# Equilibrium solder rise in an empty plated via

## Statement

A vertical plated via of radius $b$, with no lead in it, dips into a wide solder bath. At equilibrium the solder stands at the mean height

$$H_0=\frac{2\gamma\cos\theta_b}{\rho g b}$$

above the flat surface of the bath. With a centred lead of radius $a<b$, the mean height is

$$H=\frac{2\gamma\,(a\cos\theta_a+b\cos\theta_b)}{\rho g\,(b^2-a^2)} ,$$

which becomes $2\gamma\cos\theta/[\rho g(b-a)]$ for equal angles $\theta_a=\theta_b=\theta$.

**Conventions.** $\gamma$ is the surface tension of the solder against the gas, $\rho$ the density of the solder minus that of the gas, and $g$ the gravitational acceleration. The equilibrium contact angles $\theta_a$ (lead) and $\theta_b$ (barrel) are measured through the solder. The mean height is the solder volume above bath level divided by the open cross-section; it is negative for a depression.

**Premises.** Temperature and material properties are uniform, and the walls are smooth, vertical and insoluble. The meniscus has a single height above each point of the cross-section. Barrel and lead extend above and below their contact lines.

## Smallest model: one coordinate

Let the solder in the empty via have a flat top at height $h$. This height is the single degree of freedom.

Raising the top by $dh$ replaces an area $2\pi b\,dh$ of gas–wall interface by solder–wall interface. By Young's law this lowers the interface energy by $2\pi b\gamma\cos\theta_b\,dh$. Lifting a layer of thickness $dz$ from bath level to height $z$ costs $\pi b^2\rho g z\,dz$. Relative to $h=0$ the energy is therefore

$$E(h)=\tfrac12\pi\rho g b^2h^2-2\pi b\gamma\cos\theta_b\,h .$$

Completing the square gives

$$E(h)=\tfrac12\pi\rho g b^2\left[(h-H_0)^2-H_0^2\right].$$

The coefficient of the square is positive, so $h=H_0$ is the unique minimum. Its energy is

$$E(H_0)=-\frac{2\pi\gamma^2\cos^2\theta_b}{\rho g},$$

which does not depend on the via radius. At the minimum, half of the released wall energy is stored as gravitational energy.

## Numbers

Take a model Sn–Cu solder with assumed surface tension $\gamma=$ 0.5 N/m, assumed density difference $\rho=$ 7000 kg/m³ and assumed contact angle $\theta_b=$ 85° on the plated wall. The via radius is $b=$ 0.5 mm, and $g=$ 9.81 m/s².

| Quantity | Model value |
|---|---:|
| Rise in the empty via, $H_0$ | 2.54 mm |
| Energy at the minimum, $E(H_0)$ | −1.74 × 10⁻⁷ J |
| Rise with a lead of radius 0.3 mm and the same contact angle | 6.35 mm |

The lead multiplies the rise by $b/(b-a)=$ 2.50. These values belong to the model, since they rest on the assumed parameters.

## Proof for a curved meniscus, with or without a lead

Let $A=\pi(b^2-a^2)$ be the open cross-section, and let $z$ be the local height of the meniscus. Up to a constant, the energy is

$$F[z]=\gamma\int_A\sqrt{1+|\nabla z|^2}\,dA+\frac{\rho g}{2}\int_A z^2\,dA-\gamma\cos\theta_a\oint_a z\,d\ell-\gamma\cos\theta_b\oint_b z\,d\ell .$$

The terms are the free-surface energy, the gravitational energy and the two wall energies.

Write $z=h+s$, where $h$ is the mean height and the shape $s$ has zero mean over $A$. Then:

- $\nabla z=\nabla s$, so the free-surface energy does not contain $h$.
- $\int_A z^2\,dA=Ah^2+\int_A s^2\,dA$, because the cross term $2h\int_A s\,dA$ vanishes.
- The wall terms are linear in $z$, and the perimeters are $2\pi a$ and $2\pi b$.

Hence the energy separates:

$$F[h+s]=\tfrac12\rho gA\,h^2-2\pi\gamma(a\cos\theta_a+b\cos\theta_b)\,h+F[s].$$

The mean height and the shape can be minimised independently. Setting the derivative with respect to $h$ to zero gives

$$\rho gA\,H=2\pi\gamma(a\cos\theta_a+b\cos\theta_b),$$

which is the general statement. For equal angles, the factor $a+b$ cancels against $b^2-a^2=(b-a)(b+a)$.

Without a lead, the inner wall term is absent and $A=\pi b^2$. The $h$-dependent part is then the one-coordinate energy $E(h)$. The flat-top model thus gives the same mean height as the curved meniscus.

## Comparison with the general statement

As $a\to0$, the term $a\cos\theta_a$ vanishes for every lead angle, and $H\to H_0$. For finite $a$, subtraction gives

$$H-H_0=\frac{2\gamma a\,(b\cos\theta_a+a\cos\theta_b)}{\rho g\,b\,(b^2-a^2)} .$$

A lead therefore raises the mean solder level when

$$\cos\theta_a>-\frac ab\cos\theta_b .$$

For the radii and barrel angle above, this condition reads $\theta_a<$ 93.0°. Since this limit exceeds 90°, a lead with a contact angle between 90° and the limit still raises the level: in the formula for $H$, the smaller open cross-section outweighs the negative term $a\cos\theta_a$.

The lead contact angle $\theta_a$ is varied in the plot of the mean height $H$ for three lead radii, with $b=$ 0.5 mm, $\theta_b=$ 85° and the solder properties held fixed. Each curve falls with increasing $\theta_a$ and meets the empty-via level $H_0$ only beyond 90°. The thicker the lead, the larger the angle at which they meet.

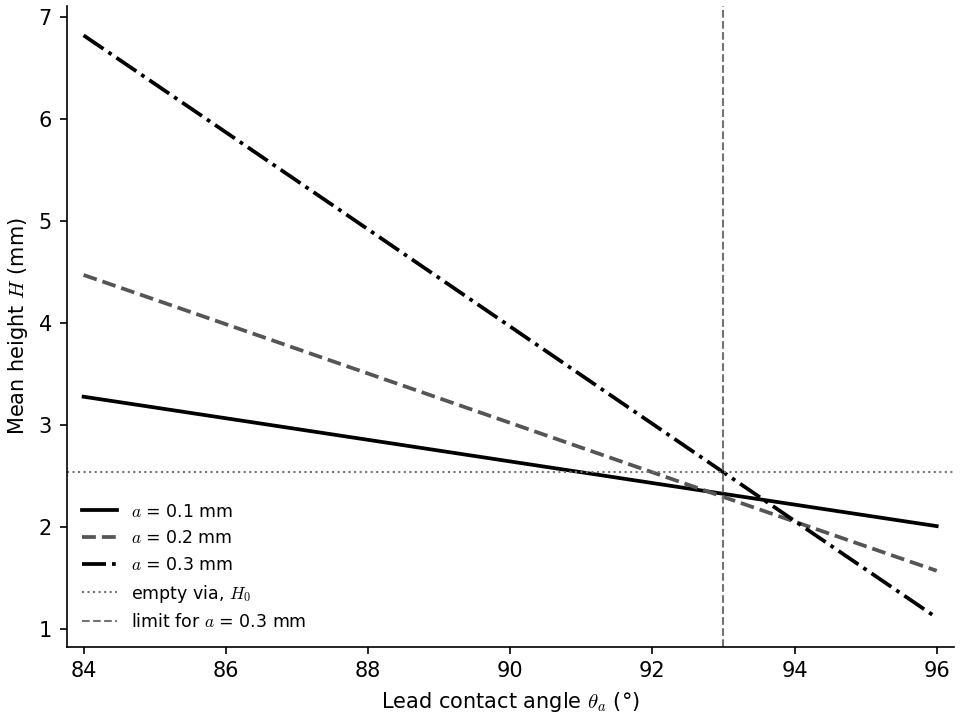

